# Open Frenkel chain: a wrong quantisation and its correction

**Problem.** Model a linear stack of $N\ge2$ perylene diimide molecules as an open chain with one electronic excitation, orthonormal site states $|n\rangle$ and no vibrations:

$$H=E_0\sum_{n=1}^{N}|n\rangle\langle n|+J\sum_{n=1}^{N-1}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).$$

The coupling $J$ is real and nonzero, with $2|J|<E_0$. The transition dipoles are parallel, with equal magnitude $\mu$, and the stack is much shorter than the wavelength. A normalised state with real amplitudes $c_n^{(k)}$ then has the dipole strength

$$S_k=|\mu_k|^2=\mu^2\Big(\sum_{n=1}^N c_n^{(k)}\Big)^2 .$$

Find $E_k$ and $S_k$. Evaluate them for the trimer and tetramer with the assumed model values $E_0$ = 2.3 eV and $J$ = +50 meV.

## 1. Wrong attempt

**Line 1.** At an interior site the eigenvalue equation reads

$$J(c_{n-1}+c_{n+1})=(E-E_0)c_n .$$

It is solved by $c_n\propto\sin n\theta$, with $E=E_0+2J\cos\theta$.

**Line 2.** "The chain ends at site $N$, so the wave vanishes there." Hence $\sin N\theta=0$ and $\theta=\pi k/N$.

**Line 3.** The amplitudes are $\tilde c_n=\sqrt{2/N}\,\sin(\pi kn/N)$, where a tilde marks a result of the attempt. They give

$$\tilde E_k=E_0+2J\cos\frac{\pi k}{N},\qquad \tilde S_k=\mu^2\,\frac{1-(-1)^k}{N}\cot^2\frac{\pi k}{2N}\qquad\textbf{(wrong)}.$$

**Wrong answer.** The strongest line lies at 2.350 eV for the trimer and at 2.371 eV for the tetramer.

## 2. The symptom

Completeness of the eigenvectors, $\sum_k c_n^{(k)}c_m^{(k)}=\delta_{nm}$, imposes the sum rule

$$\sum_k S_k=N\mu^2 .$$

For the trimer the attempt gives a total of $2\mu^2$. For the tetramer it gives $(\tfrac32+\sqrt2)\mu^2+(\tfrac32-\sqrt2)\mu^2=3\mu^2$. In each case **the strength of one whole molecule is missing**.

A state is missing too. The amplitudes for $k=N$ vanish at every site, which leaves $N-1$ states for an $N\times N$ Hamiltonian.

## 3. The faulty line

The fault is in **Line 2**, which puts a node on a molecule of the chain. The last row of the eigenvalue equation is

$$Jc_{N-1}=(E-E_0)c_N .$$

With $c_N=0$ it requires $c_{N-1}=0$. But for $1\le k\le N-1$,

$$\tilde c_{N-1}=(-1)^{k+1}\sqrt{2/N}\,\sin(\pi k/N)\ne0 .$$

The trial vectors are therefore not eigenvectors of $H$. They solve the chain with its last molecule removed, which explains both deficits.

## 4. Mended derivation

Each end site has one neighbour. Its equation takes the interior form if we add two fictitious sites with $c_0=c_{N+1}=0$. The sine satisfies the first condition, and the second gives $\sin(N+1)\theta=0$:

$$\theta_k=\frac{\pi k}{N+1},\qquad k=1,\dots,N .$$

Since $\sum_{n=1}^N\sin^2 n\theta_k=(N+1)/2$,

$$c_n^{(k)}=\sqrt{\frac{2}{N+1}}\,\sin n\theta_k,\qquad \boxed{E_k=E_0+2J\cos\frac{\pi k}{N+1}} .$$

These $N$ energies are distinct, so the set of states is complete.

The imaginary part of the geometric series in $e^{i\theta}$ gives

$$\sum_{n=1}^N\sin n\theta=\frac{\sin(N\theta/2)\,\sin[(N+1)\theta/2]}{\sin(\theta/2)} .$$

At $\theta_k$ the second factor in the numerator is $\sin(\pi k/2)$, which vanishes for even $k$. For odd $k$, inserting $N\theta_k/2=\pi k/2-\theta_k/2$ reduces the sum to $\cot(\theta_k/2)$. Thus

$$\boxed{S_k=\mu^2\,\frac{1-(-1)^k}{N+1}\cot^2\frac{\pi k}{2(N+1)}} .$$

States with even $k$ are dark. The state $k=1$ is the strongest; it is the highest level for $J>0$ and the lowest for $J<0$.

For fixed odd $k$ and $N\to\infty$, using $x\cot x\to1$ as $x\to0$,

$$S_k\simeq\frac{8(N+1)}{\pi^2k^2}\,\mu^2 .$$

In this limit $k=1$ carries the fraction $8/\pi^2$, or 81%, of the total dipole strength, and $k=3$ carries one ninth as much as $k=1$.

Oscillator strengths are proportional to $E_kS_k$, whose sum is $\mu^2\sum_{n,m}H_{nm}=\mu^2[NE_0+2(N-1)J]$. Because $E_1\to E_0+2J$, the share of $k=1$ in the oscillator strength also tends to $8/\pi^2$.

## 5. Size of the error in the model

| Quantity | Trimer, wrong | Trimer, correct | Tetramer, wrong | Tetramer, correct |
|---|---|---|---|---|
| $E_1-E_0$ (meV) | 50.0 | 70.7 | 70.7 | 80.9 |
| $S_1/\mu^2$ | 2.000 | 2.914 | 2.914 | 3.789 |
| $E_3-E_0$ (meV) | no state | -70.7 | -70.7 | -30.9 |
| $S_3/\mu^2$ | no state | 0.086 | 0.086 | 0.211 |
| $\sum_kS_k/\mu^2$ | 2 | 3 | 3 | 4 |

**Trimer.** The strongest line belongs at 2.371 eV. The attempt places it 20.7 meV too low, an error of 29.3% of the exciton shift. It underestimates the strength by 31.4% and loses the weak $k=3$ line.

**Tetramer.** The strongest line belongs at 2.381 eV. The attempt places it 10.2 meV too low, an error of 12.6% of the shift. It underestimates the strength by 23.1%.

The correct shares $S_1/(N\mu^2)$ are 97.1% for the trimer and 94.7% for the tetramer, both above the long-chain limit. The ratios $S_3/S_1$ are 0.0294 and 0.0557, both below $1/9$.

The wrong share $\tilde S_1/(N\mu^2)$ also tends to $8/\pi^2$. A check of the long-chain limit therefore misses the slip, whereas the sum rule at finite $N$ exposes it.

The share $S_1/(N\mu^2)$ of the strongest line, which depends on neither $E_0$ nor $J$, is plotted against $N$ for both quantisations, with smooth curves joining the integer values. The correct share falls from 1 for the dimer towards $8/\pi^2$ = 0.811, while the wrong one rises from 1/2 towards the same limit. The gap is widest for short stacks: for the trimer the attempt gives 0.667 instead of 0.971.

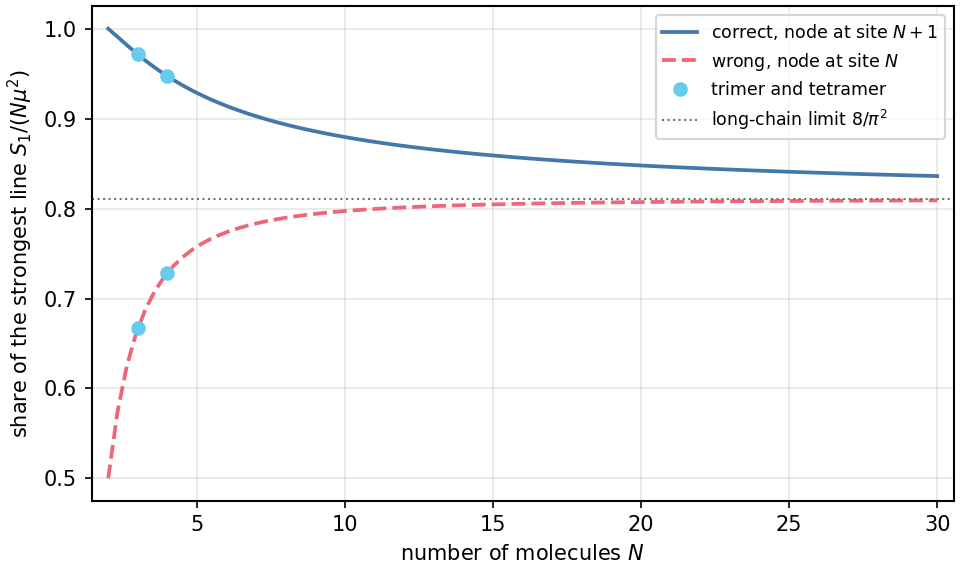

